# Common tangent and lever rule from one minimisation

I fix temperature $T$ and pressure. The system has two components, A and B, and holds one mole of atoms in total. My notation:

- $x$ is the atomic fraction of B, and $x_0$ is its fixed overall value.
- $G_i(x)$ is the Gibbs energy of phase $i$ per mole of atoms, and a prime means $d/dx$.
- $f_i$ is the fraction of all atoms that sit in phase $i$, so it is an amount of atoms, not a mass or a volume.

Energies of interfaces and of elastic strain are left out of the model. The total is then the sum of the phase contributions, and I label the phases so that $x_a<x_0<x_b$.

## Problem 1. The amounts

Phases a and b have compositions $x_a$ and $x_b$. Find $f_a$ and $f_b$.

**Solution.** Conservation of all atoms and conservation of B atoms give

$$f_a+f_b=1,\qquad f_ax_a+f_bx_b=x_0 .$$

I put $f_a=1-f_b$ into the second equation and get $x_a+f_b(x_b-x_a)=x_0$. Hence

$$f_b=\frac{x_0-x_a}{x_b-x_a},\qquad f_a=\frac{x_b-x_0}{x_b-x_a}.$$

This is the lever rule. It uses conservation alone, so it holds for any pair of compositions, whether or not they are the equilibrium ones. Both fractions are positive because $x_a<x_0<x_b$. What remains to be found is the pair $(x_a,x_b)$, and that is the task of the Gibbs energy.

## Problem 2. The stationary compositions

Let $G_a$ and $G_b$ be differentiable. Find the conditions under which

$$G=f_aG_a(x_a)+f_bG_b(x_b)$$

is stationary at fixed $x_0$.

**Solution.** With the lever rule inserted, $x_a$ and $x_b$ are two free variables and no constraint is left. I first differentiate the amounts with respect to $x_a$:

$$\frac{\partial f_b}{\partial x_a}=\frac{-(x_b-x_a)+(x_0-x_a)}{(x_b-x_a)^2}=-\frac{f_a}{x_b-x_a},\qquad \frac{\partial f_a}{\partial x_a}=+\frac{f_a}{x_b-x_a}.$$

The second follows from the first because $f_a+f_b=1$. Therefore

$$\frac{\partial G}{\partial x_a}=f_a\left[G_a'(x_a)-\frac{G_b-G_a}{x_b-x_a}\right].$$

For the other variable, $\partial f_b/\partial x_b=-f_b/(x_b-x_a)$ and $\partial f_a/\partial x_b=+f_b/(x_b-x_a)$, so

$$\frac{\partial G}{\partial x_b}=f_b\left[G_b'(x_b)-\frac{G_b-G_a}{x_b-x_a}\right].$$

Both phases are present, so $f_a$ and $f_b$ are nonzero and each bracket must vanish:

$$G_a'(x_a)=G_b'(x_b)=\frac{G_b(x_b)-G_a(x_a)}{x_b-x_a}.$$

The last member is the slope of the chord between the points $(x_a,G_a)$ and $(x_b,G_b)$. The two tangents have the slope of the chord, so one straight line touches both curves.

The overall composition has dropped out of the conditions. As long as $x_0$ stays between $x_a$ and $x_b$, a change of $x_0$ changes the amounts and leaves this pair of compositions stationary.

The choice of reference energies drops out too. A change of references adds the same linear function $\alpha+\beta x$ to both curves. Each derivative and the chord slope then grow by $\beta$, and the equalities survive.

## Problem 3. The same condition in chemical potentials

Express the chemical potentials of A and B in one phase through $G(x)$. Show that the common tangent is equivalent to equal $\mu_A$ and equal $\mu_B$ in the two phases.

**Solution.** A phase with $n_A$ and $n_B$ moles has the Gibbs energy $nG(x)$, with $n=n_A+n_B$ and $x=n_B/n$. At fixed amount of the other component,

$$\frac{\partial x}{\partial n_A}=-\frac{x}{n},\qquad \frac{\partial x}{\partial n_B}=\frac{1-x}{n}.$$

The product rule gives

$$\mu_A=G-xG',\qquad \mu_B=G+(1-x)G'.$$

Now take the tangent to $G_i$ at $x_i$, the line $t_i(x)=G_i(x_i)+(x-x_i)G_i'(x_i)$. At $x=0$ it has the value $\mu_A$ of that phase, and at $x=1$ the value $\mu_B$. So

$$t_i(x)=(1-x)\,\mu_A^{(i)}+x\,\mu_B^{(i)}.$$

Two straight lines coincide exactly when they agree at two points. Equal $\mu_A$ and equal $\mu_B$ therefore mean $t_a=t_b$, and the reverse holds as well.

It remains to link $t_a=t_b$ with Problem 2. If the lines coincide, the single line passes through both points of contact, so its slope is the chord slope. Conversely, if both tangents have the chord slope, the tangent at $x_a$ passes through $(x_b,G_b)$. It then shares a point and a slope with the tangent at $x_b$, and the two are one line. The three statements are equivalent.

## Problem 4. From stationary to minimal

Let $G_a$ and $G_b$ be strictly convex, with a common tangent $t(x)$ that touches them at $x_a<x_0<x_b$. Show that the two-phase state of Problem 2 has the lowest Gibbs energy among all states made from phases a and b.

**Solution.** A strictly convex curve lies above each of its tangents except at the point of contact. So $G_a(x)\ge t(x)$ and $G_b(x)\ge t(x)$ for all $x$, with equality at $x_a$ and $x_b$ respectively.

Take any competitor: portions $j$ with atom fractions $\varphi_j$ and compositions $y_j$, each in phase a or b. Its energy obeys

$$\sum_j\varphi_jG_{i_j}(y_j)\ \ge\ \sum_j\varphi_j\,t(y_j)=t\Big(\sum_j\varphi_jy_j\Big)=t(x_0).$$

The first equality holds because $t$ is linear and $\sum_j\varphi_j=1$. The second is conservation of B. The two-phase state with compositions $x_a$ and $x_b$ has the energy $f_at(x_a)+f_bt(x_b)=t(x_0)$, so it reaches the bound.

Equality requires every portion of a to have composition $x_a$ and every portion of b to have composition $x_b$. Problem 1 then fixes the amounts, and the minimum is unique. A single phase at $x_0$ is one of the competitors that lose.

## Problem 5. A pair that can be solved by hand

Take two parabolas of equal curvature $k>0$ with minima at $p<q$ and an offset $D$:

$$G_a=\tfrac12k(x-p)^2,\qquad G_b=\tfrac12k(x-q)^2+D.$$

Find the compositions in equilibrium and the minimal energy. Assume that the resulting compositions lie between 0 and 1.

**Solution.** Equal slopes give $x_a-p=x_b-q\equiv s$. Then $x_b-x_a=q-p$, and the quadratic parts of the two energies are equal, so $G_b-G_a=D$. The slope condition reads $ks=D/(q-p)$, hence

$$s=\frac{D}{k(q-p)},\qquad x_a=p+s,\qquad x_b=q+s.$$

For $p+s<x_0<q+s$ the minimal energy is the height of the tangent at $x_0$:

$$G_{\min}=\tfrac12ks^2+ks(x_0-p-s)=ks(x_0-p)-\tfrac12ks^2 .$$

For $D\ne0$ the phases do not sit at the minima of their own curves. Both compositions shift by $s$, towards larger $x$ if b is the phase with the higher minimum. The lever rule gives $f_b=(x_0-p-s)/(q-p)$. Putting the minima $p$ and $q$ into the lever would overestimate $f_b$ by $s/(q-p)=D/[k(q-p)^2]$ when $D>0$.

## Problem 6. One phase is a line compound

Phase b is now a compound with the single composition $x=c$ and energy $G_c$. Phase a is a solution with $G_a''>0$. For $x_0<c$, find the condition on $x_a$ and decide when the compound is present.

**Solution.** The composition $x_b=c$ cannot vary, so the derivative with respect to $x_b$ is absent. One condition survives from Problem 2:

$$G_a'(x_a)=\frac{G_c-G_a(x_a)}{c-x_a}.$$

The tangent to the solution curve must pass through the compound's point. By Problem 3 this is the same as

$$(1-c)\,\mu_A(x_a)+c\,\mu_B(x_a)=G_c,$$

with both potentials taken in the solution.

To decide when the compound appears, I follow the height at $c$ of the tangent drawn at $x$:

$$h_c(x)=G_a(x)+(c-x)G_a'(x),\qquad h_c'(x)=(c-x)G_a''(x)>0\quad(x<c).$$

This height rises with $x$, so it equals $G_c$ at most once below $c$. Suppose it does so at $x_a$.

- For $x_0<x_a$ the tangent at $x_0$ passes below the compound's point. It lies on or below everything available, and by the argument of Problem 4 the single solution is stable.
- For $x_a<x_0<c$ the tangent at $x_a$ lies on or below the solution curve and passes through the compound's point. The same argument makes the mixture of solution and compound the minimum.

So $x_a$ is the boundary between the one-phase and the two-phase field. If the solution is solid, $x_a(T)$ plotted against temperature is the solvus line of the temperature-composition diagram.

## Problem 7. The solvus of an ideal solution against A₂B

Let the solution mix ideally on one lattice, and let the compound be A₂B, so $c=1/3$:

$$G_a=x\varepsilon+RT\,[x\ln x+(1-x)\ln(1-x)].$$

Energies are counted from pure A in the structure of phase a and from a fixed reference state of pure B. The parameter $\varepsilon$ is the molar Gibbs energy of moving B from its reference state into that structure, without the mixing term. Find $x_a$ in closed form.

**Solution.** The derivative is $G_a'=\varepsilon+RT\ln[x/(1-x)]$, and $G_a''=RT/[x(1-x)]>0$, as Problem 6 requires. The potentials are

$$\mu_A=RT\ln(1-x),\qquad \mu_B=\varepsilon+RT\ln x .$$

The condition $\tfrac23\mu_A+\tfrac13\mu_B=G_c$, multiplied by $3/(RT)$ and exponentiated, becomes

$$x_a(1-x_a)^2=Q,\qquad Q=\exp\frac{3G_c-\varepsilon}{RT}.$$

I solve the cubic with $x_a=\tfrac43\sin^2\theta$. Then $1-x_a=(3-4\sin^2\theta)/3$, and

$$x_a(1-x_a)^2=\tfrac{4}{27}\left(3\sin\theta-4\sin^3\theta\right)^2=\tfrac{4}{27}\sin^2 3\theta .$$

As $\theta$ runs from 0 to $\pi/6$, $x_a$ runs from 0 to $1/3$, which is the side of the compound I need. The result is

$$x_a=\frac43\sin^2\!\left[\frac13\arcsin\frac{\sqrt{27Q}}{2}\right],\qquad 0<Q<\frac4{27}.$$

The bound on $Q$ has a direct meaning. Since $G_a(1/3)=\tfrac13\varepsilon+\tfrac13RT\ln\tfrac4{27}$, the inequality $Q<4/27$ says that $G_c<G_a(1/3)$: the compound must lie below the solution curve at its own composition. Within the bound, $x_a$ grows with $Q$.

## Problem 8. An aluminium–copper wiring line

Apply the result to a model metal line of aluminium with an overall copper fraction $x_0$ = 0.01. The model has two phases: an ideal solid solution of copper in aluminium and the line compound Al₂Cu. I assume

- $\varepsilon=h-Ts$ with $h$ = 1 kJ/mol and $s$ = 18 J/(mol K),
- $G_c$ = −13 kJ per mole of atoms, independent of temperature.

Find the temperature below which the compound is present, the phase amounts at 500, 600 and 700 K, and the mass fraction of the compound at 600 K. All results belong to this model.

**Solution.** *The boundary.* With the assumed $\varepsilon$,

$$\ln Q=-\frac{h-3G_c}{RT}+\frac{s}{R}.$$

Here $h-3G_c$ = 40 kJ/mol is positive, so $Q$ and with it $x_a$ rise with temperature. The compound appears on cooling when $x_a$ has fallen to $x_0$, that is when $Q=x_0(1-x_0)^2$:

$$T_s=\frac{h-3G_c}{s-R\ln[x_0(1-x_0)^2]}.$$

This gives $T_s$ = 709 K. The three chosen temperatures lie below it, so both phases are present at each.

*The amounts.* I take $x_a$ from Problem 7 and put it into the lever rule, $f_b=(x_0-x_a)/(1/3-x_a)$. The compound holds the share $f_b/(3x_0)$ of all copper atoms.

| $T$ (K) | $x_a$ (atomic %) | $f_b$ (% of atoms) | copper in Al₂Cu (%) |
|---|---|---|---|
| 500 | 0.0578 | 2.83 | 94.4 |
| 600 | 0.289 | 2.15 | 71.7 |
| 700 | 0.919 | 0.249 | 8.30 |

On heating, the solution end of the lever moves towards $x_0$ and the compound dissolves.

Temperature $T$ is varied in the plot of the solvus $x_a(T)$, with $h$ = 1 kJ/mol, $s$ = 18 J/(mol K) and $G_c$ = −13 kJ/mol held fixed. The curve rises ever more steeply and meets the overall copper fraction $x_0$ = 0.01 at $T_s$ = 709 K. To the left of this crossing $x_a$ lies below $x_0$ and the compound is present; to the right the single solution is stable.

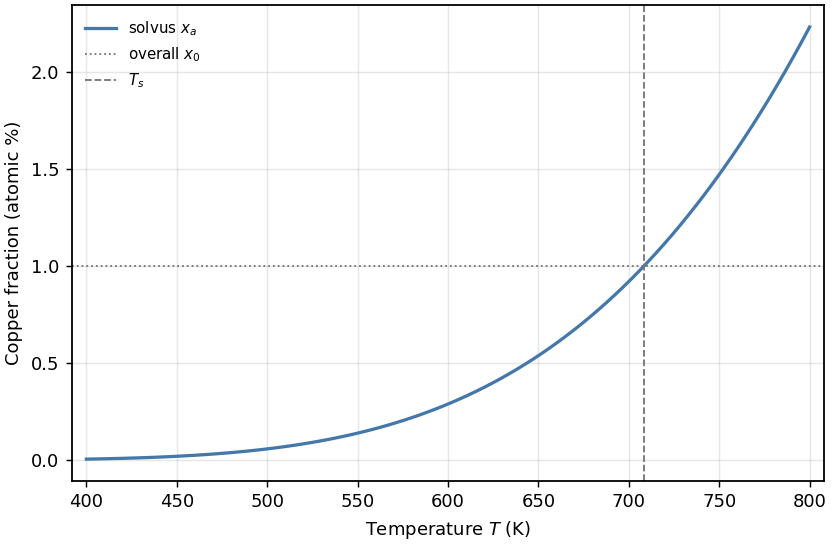

*The potentials.* At 600 K the solution has $\mu_{\rm Al}$ = −14.4 J/mol and $\mu_{\rm Cu}$ = −39.0 kJ/mol. Their weighted sum $\tfrac23\mu_{\rm Al}+\tfrac13\mu_{\rm Cu}$ returns the assumed $G_c$, so the tangent does pass through the compound's point.

*The gain.* A single solution at $x_0$ lies above the tangent. Writing both energies as $(1-x_0)\mu_{\rm Al}+x_0\mu_{\rm Cu}$, with the potentials taken at $x_0$ and at $x_a$, I find

$$G_a(x_0)-t(x_0)=RT\left[x_0\ln\frac{x_0}{x_a}+(1-x_0)\ln\frac{1-x_0}{1-x_a}\right].$$

At 600 K this is 26.6 J per mole of atoms, the Gibbs energy released when the uniform solution separates into the two phases.

*The mass fraction.* The lever above counts atoms. With atomic masses of 26.98 amu for aluminium and 63.55 amu for copper, the mean mass per atom is $M_c=(2m_{\rm Al}+m_{\rm Cu})/3$ in the compound and $M_0=(1-x_0)m_{\rm Al}+x_0m_{\rm Cu}$ in the whole line. The compound's mass fraction is

$$w=f_b\,\frac{M_c}{M_0},$$

which is 3.08 % at 600 K, against 2.15 % of the atoms. Conservation of copper mass has the same form as conservation of copper atoms, so a lever drawn with mass fractions of copper on the axis gives this same $w$ directly.